# The Mehler kernel of the harmonic oscillator

## Conventions and statement

Consider one coordinate $x$ on the whole real line, with conjugate momentum $p$, commutator $[x,p]=i\hbar$ and Hamiltonian

$$H=\frac{p^2}{2m}+\frac12 m\omega^2x^2 . \tag{1}$$

The mass $m$ and the angular frequency $\omega$ are positive constants, and energy is measured from the minimum of the potential. At a temperature $T>0$, with $\beta=1/k_BT$, the unnormalised thermal density matrix is $\rho(x,x')=\langle x|e^{-\beta H}|x'\rangle$, where $\langle x|x'\rangle=\delta(x-x')$. Its trace is the partition function $Z$, and the state of the canonical ensemble is $\rho/Z$. With $u=\beta\hbar\omega$, the result to be derived is the **Mehler kernel**

$$\rho(x,x')=\sqrt{\frac{m\omega}{2\pi\hbar\sinh u}}\,\exp\left\{-\frac{m\omega}{2\hbar\sinh u}\left[(x^2+x'^2)\cosh u-2xx'\right]\right\}. \tag{2}$$

Both derivations use the length $\ell=\sqrt{\hbar/m\omega}$ and the dimensionless coordinate $q=x/\ell$. Then $\beta H=u\hat h$, with

$$\hat h=-\frac12\,\partial_q^2+\frac12\,q^2 . \tag{3}$$

Let $K(q,q';u)$ be the kernel of $e^{-u\hat h}$ with respect to the measure $dq'$. Since $\rho\,dx'=K\,dq'$, the two kernels are related by $\rho=K/\ell$, and (2) is equivalent to

$$K(q,q';u)=\frac{1}{\sqrt{2\pi\sinh u}}\,\exp\left[-\frac{(q^2+q'^2)\cosh u-2qq'}{2\sinh u}\right]. \tag{4}$$

The one integral needed in both derivations is the Gaussian

$$\int_{-\infty}^{\infty}e^{-As^2+Bs}\,ds=\sqrt{\frac{\pi}{A}}\,\exp\left[\frac{1}{A}\left(\frac{B}{2}\right)^2\right], \tag{5}$$

valid for $\operatorname{Re}A>0$ and any complex $B$, with the principal square root. Integrals without stated limits run over the real line.

## First derivation: the time-sliced path integral

### Slicing the imaginary time

The Trotter product formula states that if two self-adjoint operators are bounded below and their sum is essentially self-adjoint on their common domain, the exponential of the sum is the strong limit of alternating products of the separate exponentials. The kinetic and potential terms of (3) are both non-negative. Their sum is essentially self-adjoint by Kato's theorem, which covers non-negative, locally square-integrable potentials. Dividing $u$ into $N$ steps of length $\epsilon=u/N$ and sharing the potential equally between the two ends of each step gives

$$e^{-u\hat h}=\lim_{N\to\infty}\left(e^{-\epsilon q^2/4}\,e^{\epsilon\partial_q^2/2}\,e^{-\epsilon q^2/4}\right)^N . \tag{6}$$

The middle factor multiplies a plane wave $e^{i\kappa q}$ by $e^{-\epsilon\kappa^2/2}$. By (5) its kernel is

$$G_\epsilon(q-q')=\int\frac{d\kappa}{2\pi}\,e^{i\kappa(q-q')-\epsilon\kappa^2/2}=\frac{e^{-(q-q')^2/2\epsilon}}{\sqrt{2\pi\epsilon}} .$$

The outer factors are multiplication operators, so one slice has the kernel

$$k_\epsilon(q,q')=\frac{1}{\sqrt{2\pi\epsilon}}\exp\left[-\frac{(q-q')^2}{2\epsilon}-\frac{\epsilon}{4}(q^2+q'^2)\right]. \tag{7}$$

The product of $N$ slices is an integral over $N-1$ intermediate positions. With the end points fixed at $q_0=q'$ and $q_N=q$, its kernel is

$$K_N(q,q')=(2\pi\epsilon)^{-N/2}\int dq_1\cdots dq_{N-1}\,e^{-S_N}, \tag{8}$$

$$S_N=\sum_{j=0}^{N-1}\left[\frac{(q_{j+1}-q_j)^2}{2\epsilon}+\frac{\epsilon}{4}\left(q_j^2+q_{j+1}^2\right)\right].$$

Assign to the point $j$ the imaginary time $\tau=j\epsilon/\omega$. Then $S_N$ is the discrete form of $S_E/\hbar$, where

$$S_E=\int_0^{\beta\hbar}\left[\frac m2\left(\frac{dx}{d\tau}\right)^2+\frac12m\omega^2x^2\right]d\tau$$

is the Euclidean action. The limit of (8), including its prefactor, is taken as the definition of the path integral of $e^{-S_E/\hbar}$ over paths from $x'$ to $x$. We evaluate (8) at finite $N$ and take the limit afterwards.

### The stationary path

Define $\theta>0$ by

$$\cosh\theta=1+\frac{\epsilon^2}{2},\qquad\text{equivalently}\qquad\sinh\frac\theta2=\frac\epsilon2 . \tag{9}$$

Expanding the squares in $S_N$ gives

$$S_N=\frac{1}{2\epsilon}\sum_{j=0}^{N-1}\left[(q_j^2+q_{j+1}^2)\cosh\theta-2q_jq_{j+1}\right]. \tag{10}$$

Each interior position occurs in two terms of this sum. Setting the derivative with respect to it equal to zero yields the equation of the stationary path $\bar q_j$,

$$\bar q_{j+1}+\bar q_{j-1}=2\cosh\theta\;\bar q_j,\qquad 1\le j\le N-1 .$$

This linear recurrence has the independent solutions $e^{j\theta}$ and $e^{-j\theta}$. The combination that takes the prescribed end values is

$$\bar q_j=\frac{q'\sinh[(N-j)\theta]+q\sinh(j\theta)}{\sinh N\theta}. \tag{11}$$

To find its action, note that $S_N$ is homogeneous of degree two in the $N+1$ positions. Euler's theorem gives $2S_N=\sum_{j=0}^N q_j\,\partial S_N/\partial q_j$. On the stationary path the interior derivatives vanish, which leaves the two end terms:

$$\bar S_N=\frac{1}{2\epsilon}\left[q'(q'\cosh\theta-\bar q_1)+q(q\cosh\theta-\bar q_{N-1})\right].$$

Insert (11) and use $\sinh[(N-1)\theta]=\sinh N\theta\cosh\theta-\cosh N\theta\sinh\theta$. The first inner bracket becomes

$$q'\cosh\theta-\bar q_1=\frac{\sinh\theta}{\sinh N\theta}\,(q'\cosh N\theta-q),$$

and the second follows by exchanging $q$ and $q'$. Therefore

$$\bar S_N=g\,\frac{(q^2+q'^2)\cosh N\theta-2qq'}{2\sinh N\theta},\qquad g=\frac{\sinh\theta}{\epsilon}=\sqrt{1+\frac{\epsilon^2}{4}}, \tag{12}$$

where the last equality follows from (9) and $\sinh\theta=2\sinh(\theta/2)\cosh(\theta/2)$.

### The fluctuation determinant

Write $q_j=\bar q_j+\eta_j$ with $\eta_0=\eta_N=0$. This shift has unit Jacobian. The term linear in $\eta$ vanishes because $\bar q_j$ is stationary, and the expansion ends at second order because $S_N$ is quadratic:

$$S_N=\bar S_N+\frac{1}{2\epsilon}\,\eta^{\mathsf T}M\eta .$$

Here $M$ is the symmetric tridiagonal matrix of order $N-1$ with $2\cosh\theta$ on the diagonal and $-1$ next to it. It is positive definite, since

$$\eta^{\mathsf T}M\eta=\sum_{j=0}^{N-1}(\eta_{j+1}-\eta_j)^2+\epsilon^2\sum_{j=1}^{N-1}\eta_j^2$$

is positive for every nonzero $\eta$. The stationary path is thus the minimum of $S_N$. An orthogonal transformation diagonalises $M$, and (5) applied to each eigendirection gives $(2\pi\epsilon)^{(N-1)/2}(\det M)^{-1/2}$ for the integral over $\eta$. Hence

$$K_N(q,q')=\frac{e^{-\bar S_N}}{\sqrt{2\pi\epsilon\det M}} . \tag{13}$$

Let $D_n$ be the determinant of the matrix of the same form and of order $n$. Expansion along the last row gives

$$D_n=2\cosh\theta\,D_{n-1}-D_{n-2},\qquad D_0=1,\quad D_1=2\cosh\theta .$$

This is the recurrence of the stationary path with different initial values, and its solution is $D_n=\sinh[(n+1)\theta]/\sinh\theta$. It follows that

$$\epsilon\det M=\epsilon D_{N-1}=\frac{\sinh N\theta}{g}. \tag{14}$$

Combining (12), (13) and (14) gives the sliced path integral in closed form:

$$K_N(q,q')=\sqrt{\frac{g}{2\pi\sinh N\theta}}\,\exp\left[-g\,\frac{(q^2+q'^2)\cosh N\theta-2qq'}{2\sinh N\theta}\right]. \tag{15}$$

### The continuum limit

At fixed $u$, the number of slices enters (15) through two quantities,

$$N\theta=2N\operatorname{arsinh}\frac{u}{2N}=u-\frac{u}{6}\left(\frac{u}{2N}\right)^2+O(N^{-4}),\qquad g=1+\frac{u^2}{8N^2}+O(N^{-4}). \tag{16}$$

As $N\to\infty$ we have $N\theta\to u$ and $g\to1$, so $K_N$ tends at every point to the right-hand side of (4).

It remains to identify this pointwise limit with the kernel of the operator limit (6). Dropping the non-negative potential terms from $S_N$ increases the integrand of (8), and the convolution of $N$ free kernels $G_\epsilon$ is $G_u$. Therefore $0<K_N(q,q')\le G_u(q-q')$ for every $N$. For a square-integrable function $f$, the product $G_u(q-q')|f(q')|$ is integrable over $q'$, and dominated convergence allows the limit to be taken inside $\int K_N(q,q')f(q')\,dq'$. By (6) the same sequence of functions converges in the mean to $e^{-u\hat h}f$. The two limits agree almost everywhere, which proves (4) and hence (2).

## Second derivation: the sum over eigenstates

### Spectrum and eigenfunctions

Introduce the ladder operators

$$a=\frac{q+\partial_q}{\sqrt2},\qquad a^\dagger=\frac{q-\partial_q}{\sqrt2}.$$

They satisfy $[a,a^\dagger]=1$ and $\hat h=a^\dagger a+\tfrac12$. The equation $a\psi_0=0$ has the normalised solution $\psi_0=\pi^{-1/4}e^{-q^2/2}$, with eigenvalue $\tfrac12$. Because $[\hat h,a^\dagger]=a^\dagger$, each application of $a^\dagger$ raises the eigenvalue by one, and because $aa^\dagger=a^\dagger a+1$, it multiplies the squared norm of the $n$th state by $n+1$. The functions $\psi_n=(a^\dagger)^n\psi_0/\sqrt{n!}$ are therefore orthonormal, and

$$\hat h\psi_n=\left(n+\tfrac12\right)\psi_n,\qquad n=0,1,2,\dots$$

For any smooth $f$ one has $(q-\partial_q)f=-e^{q^2/2}\partial_q(e^{-q^2/2}f)$. Applying this identity $n$ times gives

$$\psi_n(q)=\frac{H_n(q)\,e^{-q^2/2}}{\sqrt{2^n\,n!\,\sqrt\pi}},\qquad H_n(q)=(-1)^ne^{q^2}\frac{d^n}{dq^n}e^{-q^2}. \tag{17}$$

The second formula defines the Hermite polynomial $H_n$, of degree $n$ and leading coefficient $2^n$.

These functions are complete. Suppose that a square-integrable $f$ is orthogonal to all of them. The $H_n$ span the polynomials, so every moment of $f(q)e^{-q^2/2}$ vanishes. The Gaussian factor makes the Fourier transform of this product an entire function, and its Taylor coefficients at the origin are proportional to those moments. The transform is then zero, and so $f=0$ almost everywhere.

The spectral theorem now gives the kernel as a series. With $z=e^{-u}$, so that $0<z<1$, and with the real eigenfunctions (17),

$$K(q,q';u)=e^{-u/2}\,\Phi(q,q';z),\qquad\Phi(q,q';z)=\sum_{n=0}^\infty z^n\psi_n(q)\psi_n(q'). \tag{18}$$

The series converges in the mean square over the $(q,q')$ plane, since the products $\psi_n(q)\psi_n(q')$ are orthonormal there and $\sum z^{2n}$ is finite. Its pointwise sum, found next, therefore represents the kernel.

### Turning the series into an integral

Equation (5) with $A=1$ and $B=2iq$ expresses the Gaussian as a Fourier integral,

$$e^{-q^2}=\frac{1}{\sqrt\pi}\int e^{-s^2+2isq}\,ds .$$

Each derivative with respect to $q$ brings down a factor $2is$. Differentiation under the integral is permitted because $|s|^ne^{-s^2}$ is integrable. The definition (17) becomes

$$H_n(q)=\frac{e^{q^2}}{\sqrt\pi}\int(-2is)^n\,e^{-s^2+2isq}\,ds . \tag{19}$$

Use (19) for $H_n(q)$ with the variable $s$, and for $H_n(q')$ with the variable $t$. The two powers and the normalisation combine as $(-2is)^n(-2it)^n/2^n=(-2st)^n$, so the $n$th term of (18) is

$$z^n\psi_n(q)\psi_n(q')=\frac{e^{(q^2+q'^2)/2}}{\pi^{3/2}}\iint\frac{(-2zst)^n}{n!}\,e^{-s^2-t^2+2isq+2itq'}\,ds\,dt .$$

The index $n$ now appears in the general term of an exponential series. The sum of the absolute values of the integrands obeys

$$e^{-s^2-t^2+2|z||st|}\le e^{-(1-|z|)(s^2+t^2)}, \tag{20}$$

because $2|st|\le s^2+t^2$. For $|z|<1$ the right-hand side is integrable over the plane. By Fubini's theorem the sum may be taken inside, and the two integrals may be done in either order:

$$\Phi=\frac{e^{(q^2+q'^2)/2}}{\pi^{3/2}}\iint e^{-s^2-t^2-2zst+2isq+2itq'}\,ds\,dt . \tag{21}$$

### The two Gaussian integrals

The integral over $s$ has the form (5) with $A=1$ and $B=2(iq-zt)$:

$$\int e^{-s^2+2s(iq-zt)}\,ds=\sqrt\pi\,e^{-q^2-2izqt+z^2t^2}.$$

Collecting the terms that contain $t$ leaves a second integral of the form (5), with $A=1-z^2$ and $B=2i(q'-zq)$:

$$\int e^{-(1-z^2)t^2+2it(q'-zq)}\,dt=\sqrt{\frac{\pi}{1-z^2}}\,\exp\left[-\frac{(q'-zq)^2}{1-z^2}\right].$$

The numerical factors in (21) combine to $[\pi(1-z^2)]^{-1/2}$. The total exponent is

$$\frac{q'^2-q^2}{2}-\frac{(q'-zq)^2}{1-z^2}=-\frac{(1+z^2)(q^2+q'^2)-4zqq'}{2(1-z^2)},$$

which is symmetric in $q$ and $q'$, as the series requires. We have obtained Mehler's summation formula,

$$\sum_{n=0}^\infty z^n\psi_n(q)\psi_n(q')=\frac{1}{\sqrt{\pi(1-z^2)}}\exp\left[-\frac{(1+z^2)(q^2+q'^2)-4zqq'}{2(1-z^2)}\right]. \tag{22}$$

For $z=e^{-u}$,

$$\frac{1+z^2}{1-z^2}=\frac{\cosh u}{\sinh u},\qquad\frac{2z}{1-z^2}=\frac{1}{\sinh u}.$$

These relations turn the exponent of (22) into that of (4). The zero-point factor $e^{-u/2}=\sqrt z$ in (18) turns the prefactor into $\sqrt{z/[\pi(1-z^2)]}=(2\pi\sinh u)^{-1/2}$. This proves (4), and hence (2), a second time.

## Partition function and thermal fluctuations

Introduce the midpoint $Q=(q+q')/2$ and the separation $y=q-q'$. Then

$$(q^2+q'^2)\cosh u-2qq'=2Q^2(\cosh u-1)+\tfrac12y^2(\cosh u+1),$$

and the half-angle formulas factorise the kernel:

$$K=\frac{1}{\sqrt{2\pi\sinh u}}\exp\left[-Q^2\tanh\frac u2-\frac{y^2}{4}\coth\frac u2\right]. \tag{23}$$

The trace of a positive operator with a continuous kernel is the integral of the diagonal, here $y=0$. Using (5) and $\sinh u\,\tanh(u/2)=2\sinh^2(u/2)$,

$$Z=\frac{1}{\sqrt{2\pi\sinh u}}\sqrt{\frac{\pi}{\tanh(u/2)}}=\frac{1}{2\sinh(u/2)} . \tag{24}$$

The probability density of position is $P(x)=\rho(x,x)/Z$. By (23) it is a Gaussian of zero mean at every temperature:

$$P(x)=\frac{e^{-x^2/2\langle x^2\rangle}}{\sqrt{2\pi\langle x^2\rangle}},\qquad\langle x^2\rangle=\frac{\hbar}{2m\omega}\coth\frac u2 . \tag{25}$$

For $u\to\infty$ the variance tends to $x_0^2$, where $x_0=\sqrt{\hbar/2m\omega}$ is the zero-point amplitude. For $u\to0$, where $\coth(u/2)\sim2/u$, it approaches the equipartition value $k_BT/m\omega^2$.

The dependence on $y$ determines the momentum distribution. The operator $e^{ip\ell y/\hbar}$ translates $q$ by $y$, so its thermal average is the integral of (23) over $Q$, divided by $Z$:

$$\left\langle e^{ip\ell y/\hbar}\right\rangle=\exp\left[-\frac{y^2}{4}\coth\frac u2\right].$$

This is the characteristic function of a Gaussian with $\langle p^2\rangle=\tfrac12\hbar m\omega\coth(u/2)$. In physical units, the off-diagonal elements fall as $\exp[-(x-x')^2/2\lambda^2]$ at fixed midpoint, which defines the coherence length

$$\lambda=\frac{\hbar}{\sqrt{\langle p^2\rangle}}=2x_0\sqrt{\tanh\frac u2}. \tag{26}$$

The mean kinetic and potential energies are equal, and their sum is

$$\langle H\rangle=\frac{\hbar\omega}{2}\coth\frac u2=\hbar\omega\left(\bar n+\frac12\right),\qquad\bar n=\frac{1}{e^u-1}, \tag{27}$$

in agreement with $-\partial\ln Z/\partial\beta$ from (24). The purity, defined as the trace of the square of the normalised state, is $Z(2u)/Z(u)^2=\tanh(u/2)$.

## A silicon nanobeam mode

Model one mechanical mode of a silicon nanobeam by the Hamiltonian (1). Write the displacement field as $x$ times a mode shape whose largest magnitude is one. Then $x$ is the displacement at the point of greatest motion, and $m$ is the integral of the mass density times the squared mode shape. Take a frequency $\omega/2\pi$ of 5 GHz, a mode temperature of 20 mK and an assumed effective mass of 1.0 × 10⁻¹⁶ kg. The lengths below belong to this model and scale as $m^{-1/2}$; the dimensionless results do not depend on $m$.

The temperature $\hbar\omega/k_B$ is 240 mK, so $u$ is 12.00. Equations (24) to (27) give the following values.

| Quantity | Value |
|---|---|
| Partition function $Z$ | 0.00248 |
| Mean occupation $\bar n$ | 6.16 × 10⁻⁶ |
| Position spread $\sqrt{\langle x^2\rangle}$ | 4.10 × 10⁻¹⁵ m |
| Coherence length $\lambda$ | 8.19 × 10⁻¹⁵ m |
| One minus the purity | 1.23 × 10⁻⁵ |

Since $\coth(u/2)=1+2\bar n$, the variance exceeds its zero-point value $x_0^2$ by the fraction 1.23 × 10⁻⁵. It is larger than the equipartition value by the factor $(u/2)\coth(u/2)$, which is 6.00. The variance reaches $2x_0^2$ when $\coth(u/2)=2$, that is at $u=\ln3$, or a temperature of 218 mK.

Each derivation also gives the error made by stopping short of its limit. The sliced kernel (15) has the form (4), with $u$ replaced by $N\theta$ and the coordinate scaled by $\sqrt g$. Repeating the steps to (24) and (25) gives

$$Z_N=\frac{1}{2\sinh(N\theta/2)},\qquad\langle x^2\rangle_N=\frac{x_0^2}{g}\coth\frac{N\theta}{2}. \tag{28}$$

Because $\operatorname{arsinh}s<s$ for $s>0$, we have $N\theta<u$ and hence $Z_N>Z$ at every finite $N$. By (16), the leading term of $\ln(Z_N/Z)$ at large $N$ is $\frac{u}{3}\left(\frac{\epsilon}{4}\right)^2\coth\frac{u}{2}$, with $\epsilon=u/N$. For the nanobeam mode, (28) yields:

| Slices $N$ | $Z_N/Z$ | $\langle x^2\rangle_N/\langle x^2\rangle$ |
|---|---|---|
| 4 | 3.3892 | 0.5548 |
| 16 | 1.1415 | 0.9364 |
| 64 | 1.0088 | 0.9956 |
| 256 | 1.0005 | 0.9997 |

In the eigenstate sum (18), the trace of the first $L$ terms is a finite geometric series equal to $(1-e^{-Lu})Z$. For this mode the ground state alone misses the fraction 6.16 × 10⁻⁶ of $Z$. At a fixed relative error in $Z$, lowering the temperature thus raises the number of slices needed in the first route and lowers the number of states needed in the second.

Stopping the path integral at finite $N$ replaces the variance (25) by (28), and the figure shows both against temperature, in units of $x_0^2$, for $\omega/2\pi$ fixed at 5 GHz and for 4, 16 and 64 slices. The exact variance follows the equipartition line at high temperature, passes through $2x_0^2$ at 218 mK and levels off at the zero-point value. Each sliced result follows it while the step $\epsilon=u/N$ is small and then falls below it, so more slices are needed to hold the zero-point plateau down to lower temperatures.

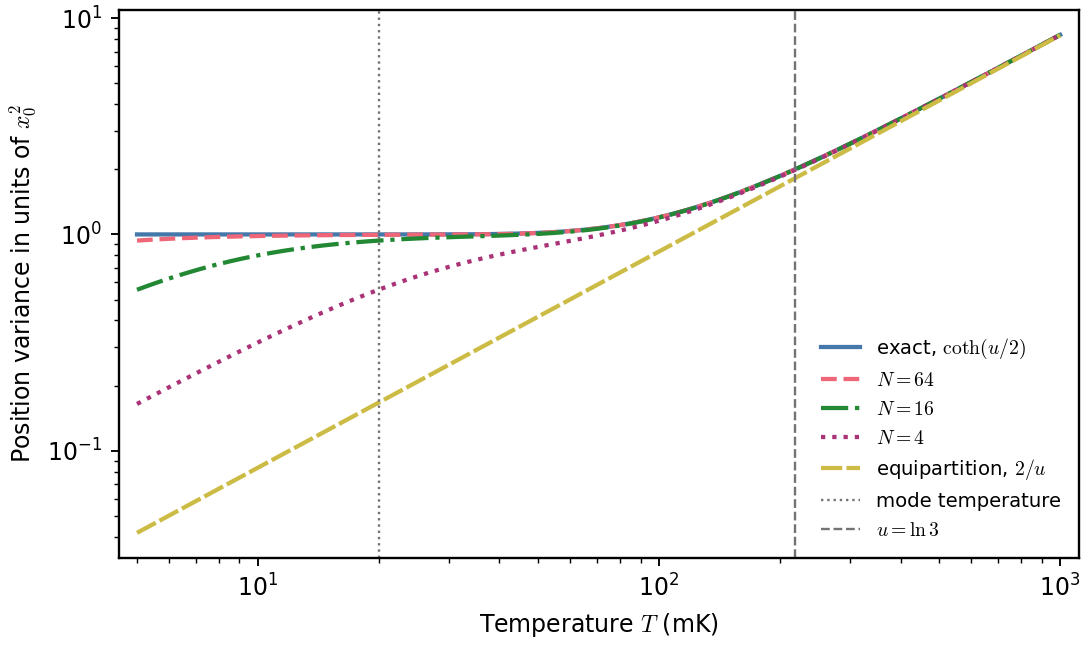

## What each route assumes

### Shared premises

Both routes start from the Hamiltonian (1), with constant positive $m$ and $\omega$, acting on square-integrable functions on the whole line. The unbounded range of $x$ enters the first route through the limits of the Gaussian integrals, and the second through the orthonormality and completeness of the $\psi_n$ on the whole line. Both take $0<u<\infty$. Under these premises, (2) is an identity for the operator $e^{-\beta H}$.

Reading $\rho/Z$ as the state of a physical mode adds the premise of canonical equilibrium with respect to (1). The surroundings are then represented by the temperature $T$, and $H$ contains no coupling to other coordinates. For the nanobeam, this premise and the harmonic potential define the model.

### Premises of the path integral

The first route rests on three further ingredients.

1. **The product formula.** The kinetic and potential terms are bounded below and their sum is essentially self-adjoint. This gives (6), and the free kernel in each slice fixes the normalisation of (8), leaving no constant to be adjusted.
2. **A positive quadratic action.** The quadratic form makes the stationary equation linear, reduces the stationary action to end terms, and makes $M$ independent of $q$ and $q'$. Positivity of $M$ makes the fluctuation integral converge.
3. **The order of operations.** The integrals are done at finite $N$, and the limit is taken at fixed $u$. The bound $K_N\le G_u$, which follows from the non-negative potential, justifies the passage from kernels to operators.

No eigenvalue or eigenfunction of $\hat h$ enters, so the spectrum is a consequence of this route. The finite trace (24) implies a discrete spectrum, and its expansion is

$$Z=\frac{e^{-u/2}}{1-e^{-u}}=\sum_{n=0}^\infty e^{-u(n+1/2)} .$$

Comparing this with the sum of $e^{-\beta E}$ over the levels, and removing the slowest exponential at each step as $u\to\infty$, shows that the levels are $\hbar\omega(n+\tfrac12)$ and that each occurs once. In the same limit, (4) gives $e^{u/2}K\to\pi^{-1/2}e^{-(q^2+q'^2)/2}$, which is the product $\psi_0(q)\psi_0(q')$ of ground-state wave functions.

### Premises of the eigenstate sum

The second route rests on a different set of three.

1. **The ladder algebra.** The commutator $[a,a^\dagger]=1$ gives equally spaced levels, so that the Boltzmann factors are powers of one number $z$. It also gives the derivative formula (17), from which the Fourier representation (19) follows.
2. **Completeness and the spectral theorem.** These identify the series (18) with the kernel of $e^{-u\hat h}$ on the whole space of square-integrable functions.
3. **The condition $|z|<1$.** Through the bound (20), it permits the exchange of sum and integrals.

The bound (20) involves the modulus of $z$, and $|z|<1$ also ensures $\operatorname{Re}(1-z^2)>0$ in the last Gaussian integral. The second derivation therefore holds for complex $u$ with $\operatorname{Re}u>0$, the prefactor being $e^{-u/2}[\pi(1-z^2)]^{-1/2}$ with the principal root.

No path or time slice enters this route, so the weight of a slice is a consequence of it. Put $u=\epsilon$ in (4) and use $\coth\epsilon=1/\epsilon+\epsilon/3+O(\epsilon^3)$ and $1/\sinh\epsilon=1/\epsilon-\epsilon/6+O(\epsilon^3)$. Comparison with (7) at fixed $q$ and $q'$ gives

$$\ln\frac{K(q,q';\epsilon)}{k_\epsilon(q,q')}=\frac{\epsilon}{3}\left[\left(\frac{q-q'}{2}\right)^2-\frac{\epsilon}{4}\right]+O(\epsilon^3).$$

The kinetic factor of (7) has the width $\sqrt\epsilon$ in the separation $y=q-q'$. For $y=w\sqrt\epsilon$, at fixed $w$ and fixed midpoint $Q$, the logarithm is $(w^2-1)\epsilon^2/12+O(\epsilon^3)$, whereas the potential term of (7) is $\epsilon Q^2/2+O(\epsilon^2)$. For such steps the sum over eigenstates thus reproduces, through first order in $\epsilon$, both the short-time action and the factor $(2\pi\epsilon)^{-1/2}$ from which the path integral is built.